# Power and energy of thermally assisted writing

A magnetic tunnel junction is heated by a current pulse until it reaches its write temperature. Sought: the power $P$ and the energy $E$ that a pulse of duration $t$ requires.

## 1. Premises and conventions

1. The junction has one temperature $T(s)$ at each running time $s$. The thick leads on both sides stay at the fixed temperature $T_0$. The temperature rise is $\theta(s)=T(s)-T_0$.
2. The heat capacity $C>0$ of the junction and the thermal resistance $R_{\rm th}>0$ from junction to leads are constants. Heat leaves the junction at the rate $\theta/R_{\rm th}$, and by no other path.
3. The pulse starts at $s=0$ with $\theta(0)=0$ and ends at $s=t$.
4. The write temperature lies $\Delta T>0$ above $T_0$ and is reached at the end of the pulse: $\theta(t)=\Delta T$.
5. $E$ is the energy dissipated in the junction during the pulse. Dissipation in leads and driver is not counted.

Sections 3 to 6 take the heating power $P$ as constant during the pulse. Section 7 drops this premise.

Abbreviations:

$$\tau=R_{\rm th}C,\qquad x=\frac{t}{\tau},\qquad P_\infty=\frac{\Delta T}{R_{\rm th}},\qquad E_0=C\,\Delta T .$$

From these, $P_\infty\tau=C\,\Delta T=E_0$.

## 2. Temperature rise for a given power

Energy conservation: heat stored per unit time equals heating power minus heat flow to the leads,

$$C\frac{d\theta}{ds}=P(s)-\frac{\theta}{R_{\rm th}} .$$

Divide by $C$ and multiply by $e^{s/\tau}$. The two terms in $\theta$ combine into one derivative:

$$\frac{d}{ds}\left(\theta\,e^{s/\tau}\right)=\frac{P(s)}{C}\,e^{s/\tau}.$$

Integrate from $0$ to $t$, use $\theta(0)=0$, and multiply by $e^{-t/\tau}$:

$$\theta(t)=\frac1C\int_0^t P(s)\,e^{-(t-s)/\tau}\,ds. \tag{1}$$

Heat supplied at time $s$ thus counts with the weight $e^{-(t-s)/\tau}$ at the end of the pulse.

For constant $P$ the integral of the weight is $\tau(1-e^{-t/\tau})$. With $\tau/C=R_{\rm th}$,

$$\theta(t)=P R_{\rm th}\left(1-e^{-t/\tau}\right). \tag{2}$$

The slope $d\theta/ds=(P/C)\,e^{-s/\tau}$ is positive, so the target $\Delta T$ is reached for the first time at the end of the pulse.

## 3. Power law and energy law

Set $\theta(t)=\Delta T$ in (2) and solve for $P$:

$$\boxed{P(t)=\frac{\Delta T}{R_{\rm th}\left(1-e^{-t/\tau}\right)}=\frac{P_\infty}{1-e^{-x}}} \tag{3}$$

The energy of a constant pulse is $E=Pt$. With $t=x\tau$ and $P_\infty\tau=E_0$,

$$\boxed{E(t)=C\,\Delta T\,\frac{t/\tau}{1-e^{-t/\tau}}=E_0\,\varepsilon(x),\qquad \varepsilon(x)=\frac{x}{1-e^{-x}}} \tag{4}$$

**Power falls with duration.**

$$\frac{d}{dx}\,\frac{1}{1-e^{-x}}=-\frac{e^{-x}}{(1-e^{-x})^2}<0 .$$

As $x\to\infty$, $P\to P_\infty$ from above. A constant power $P\le P_\infty$ does not reach the target in any finite time, because (2) then gives $\theta<PR_{\rm th}\le\Delta T$.

**Energy rises with duration.** By the quotient rule,

$$\varepsilon'(x)=\frac{1-e^{-x}-x e^{-x}}{(1-e^{-x})^2}=\frac{e^{-x}\left(e^{x}-1-x\right)}{(1-e^{-x})^2}>0,$$

since $e^x>1+x$ for $x>0$.

**Short pulses.** From $1-e^{-x}=x\left(1-\tfrac x2+O(x^2)\right)$,

$$\varepsilon(x)=1+\frac x2+O(x^2),\qquad E\to C\,\Delta T,\qquad P\to\infty .$$

The adiabatic energy $C\,\Delta T$ is a greatest lower bound. No pulse of finite duration attains it, because $\varepsilon$ rises from its limit 1.

**Long pulses.** Subtract $x$ from $\varepsilon$:

$$\varepsilon(x)-x=\frac{x e^{-x}}{1-e^{-x}}=\frac{x}{e^x-1}\to0 .$$

Hence $E-P_\infty t\to0$: the energy approaches the straight line $P_\infty t$.

The energy curve starts out just above the adiabatic level $C\,\Delta T$ and bends upward into the line $P_\infty t$, while the power falls towards $P_\infty$. Plotted are (3) and (4) for constant heating power, as $P/P_\infty$ and $E/E_0$ against $t/\tau$; in these units the curves are the same for all values of $R_{\rm th}$, $C$ and $\Delta T$.

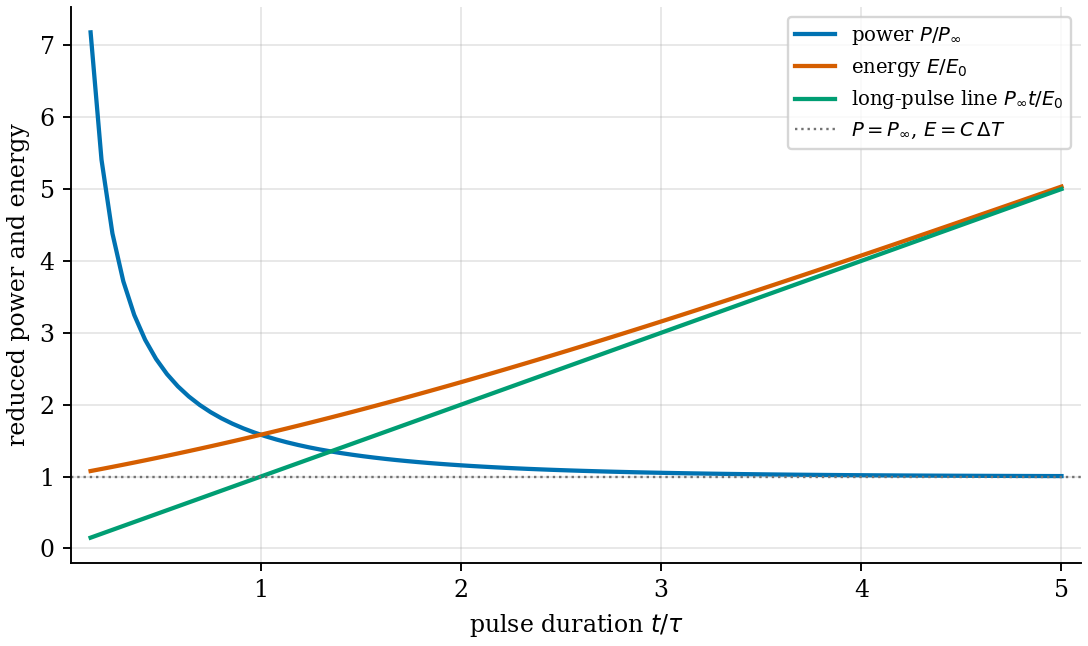

**Bounds for every $x>0$.**

$$1+\frac x2<\varepsilon(x)<1+x. \tag{5}$$

- Upper bound: $(1+x)(1-e^{-x})-x=1-(1+x)e^{-x}>0$, again by $e^x>1+x$. Divide by $1-e^{-x}>0$.
- Lower bound: multiply numerator and denominator of $1/(1-e^{-x})$ by $e^{x/2}$. This gives
$$\varepsilon(x)=\frac{x\,e^{x/2}}{2\sinh(x/2)}=\frac x2+\frac x2\coth\frac x2 .$$
For $y>0$, $\tanh y<y$, so $y\coth y>1$. Put $y=x/2$.

## 4. Where the energy goes

Integrate the heat balance of Section 2 over the pulse:

$$E=C\,\Delta T+Q,\qquad Q=\frac1{R_{\rm th}}\int_0^t\theta(s)\,ds .$$

$Q$ is the heat that has passed to the leads by the end of the pulse. Equations (2) and (3) give $\theta(s)=\Delta T\,(1-e^{-s/\tau})/(1-e^{-x})$. With $s=\tau u$,

$$Q=E_0\int_0^x\frac{1-e^{-u}}{1-e^{-x}}\,du=E_0\,\frac{x-1+e^{-x}}{1-e^{-x}}=E_0\left[\varepsilon(x)-1\right].$$

This agrees with (4). The rise of $E$ above $C\,\Delta T$ is the leaked heat. The fraction of the pulse energy still stored in the junction at time $t$ is

$$\eta=\frac{E_0}{E}=\frac{1-e^{-x}}{x}. \tag{6}$$

## 5. Energy as a function of power

Let $p=P/P_\infty>1$. Equation (3) gives $e^{-x}=1-1/p$, so the pulse lasts

$$t=-\tau\ln\left(1-\frac{P_\infty}{P}\right).$$

Multiply by $P$ and use $P_\infty\tau=E_0$:

$$\frac{E}{E_0}=-p\ln\left(1-\frac1p\right)=1+\frac1{2p}+\frac1{3p^2}+\dots \tag{7}$$

The series is that of $-\ln(1-v)=\sum_{k\ge1}v^k/k$ with $v=1/p<1$, divided by $v$. Every term after the first falls as $p$ grows. A larger power therefore lowers the energy, towards $E_0$.

**Energy budget.** Let the energy be limited to $gE_0$ with $g>1$. Since $\varepsilon$ rises from 1 without bound, the longest admissible pulse solves $\varepsilon(x)=g$, that is

$$x=g\left(1-e^{-x}\right).$$

Put $w=x-g$. Then $w=-g\,e^{-x}=-g\,e^{-g}e^{-w}$, so $we^w=-ge^{-g}$. One root is $w=-g<-1$, which means $x=0$ and is discarded. The other lies on the principal branch $W_0$ of the Lambert function, where $w>-1$:

$$x_g=g+W_0\left(-g\,e^{-g}\right). \tag{8}$$

This pulse needs the power $P=gE_0/(x_g\tau)=P_\infty\,g/x_g$, the lowest constant power that respects the budget.

## 6. A balanced duration

Relative changes of $P$ and $E$ with duration follow from (3) and $E=Pt$:

$$\frac{d\ln P}{d\ln t}=-\frac{x}{e^x-1},\qquad \frac{d\ln E}{d\ln t}=1-\frac{x}{e^x-1}.$$

Take the product $PE$ as a cost that gives equal weight to relative changes of both. Then

$$\frac{d\ln(PE)}{d\ln t}=1-\frac{2x}{e^x-1}.$$

The function $x/(e^x-1)$ falls from 1 to 0: the numerator of its derivative is $e^x-1-xe^x=-e^x\left(e^{-x}-1+x\right)$, which is negative because $e^{-x}>1-x$. The derivative of $\ln(PE)$ thus changes sign once, from negative to positive. The cost has a single minimum, at the positive root $x_*$ of

$$e^{x_*}=1+2x_* . \tag{9}$$

Numerically, $x_*=1.26$.

## 7. Other pulse shapes

Let $P(s)\ge0$ now vary during the pulse, with finite values and $E=\int_0^tP\,ds$.

**Lower bound.** In (1) the weight is below 1 for $s<t$. Hence $C\,\Delta T<E$ for every such pulse: shaping the pulse does not remove the adiabatic bound.

**Best shape under a power limit.** Let $P(s)\le P_m$. Count time backwards from the end of the pulse, $u=t-s$, and write $\tilde P(u)=P(t-u)$. Let $a=E/P_m$; the limit gives $a\le t$. Compare the pulse with one of constant power $P_m$ that has the same energy and fills $0<u<a$:

$$D=\int_0^a\left(P_m-\tilde P\right)e^{-u/\tau}du-\int_a^t\tilde P\,e^{-u/\tau}du .$$

In the first integral $e^{-u/\tau}\ge e^{-a/\tau}$, in the second $e^{-u/\tau}\le e^{-a/\tau}$. Both $P_m-\tilde P$ and $\tilde P$ are nonnegative, so

$$D\ge e^{-a/\tau}\left[P_ma-\int_0^t\tilde P\,du\right]=e^{-a/\tau}(P_ma-E)=0 .$$

With (1), $D\ge0$ reads

$$C\,\Delta T\le P_m\tau\left(1-e^{-E/(P_m\tau)}\right).$$

The right side is below $P_m\tau$, so $P_m>P_\infty$ is required. Solve for $E$:

$$E\ge-P_m\tau\ln\left(1-\frac{P_\infty}{P_m}\right).$$

By Section 5 the right side is the energy of the constant pulse at $P=P_m$. The constant pulse at the power limit therefore has the least energy among all shapes within that limit.

## 8. Write voltage

Further premise: the junction has a constant electrical resistance $R_j$ during the pulse, and all its Joule heat is released in the junction. Then $P=V^2/R_j$, and (3) gives

$$V(t)=\sqrt{P R_j}=\sqrt{\frac{R_j\,\Delta T}{R_{\rm th}\left(1-e^{-t/\tau}\right)}} . \tag{10}$$

For $x\to0$, $1-e^{-x}\to x$ to leading order, so $V$ grows as $t^{-1/2}$ when the pulse is shortened.

## 9. Numerical illustration

Model junction between thick Cu leads, which are held at $T_0$ as in premise 1.

- Given: thermal time $\tau=1$ ns, temperature rise $\Delta T=150$ K.
- Assumed: heat capacity $C=10^{-16}$ J/K, electrical resistance $R_j=10000$ Ω.

The thermal resistance follows from the thermal time:

$$R_{\rm th}=\frac{\tau}{C}=1.00 × 10⁷\ \text{K/W}.$$

The two scales are

$$P_\infty=\frac{\Delta T}{R_{\rm th}}=15\ \mu\text{W},\qquad E_0=C\,\Delta T=15\ \text{fJ}.$$

Equations (3), (4), (6) and (10) give, for three pulse durations:

| $t$ (ns) | $P$ (µW) | $E$ (fJ) | stored fraction $\eta$ | $V$ (V) |
|---|---|---|---|---|
| 0.2 | 82.7 | 16.5 | 0.906 | 0.910 |
| 1 | 23.7 | 23.7 | 0.632 | 0.487 |
| 5 | 15.1 | 75.5 | 0.199 | 0.389 |

From the first row to the last, the power falls by a factor of 5.48 and the energy rises by a factor of 4.56.

For an energy budget of $g=1.1$ times $E_0$, (8) gives a longest pulse of 0.194 ns, at a power of 85.2 µW. The product $PE$ is least at $t=x_*\tau=1.26$ ns, where $P=21.0$ µW and $E=26.3$ fJ.

These values belong to the model junction, since they rest on the assumed $C$ and $R_j$.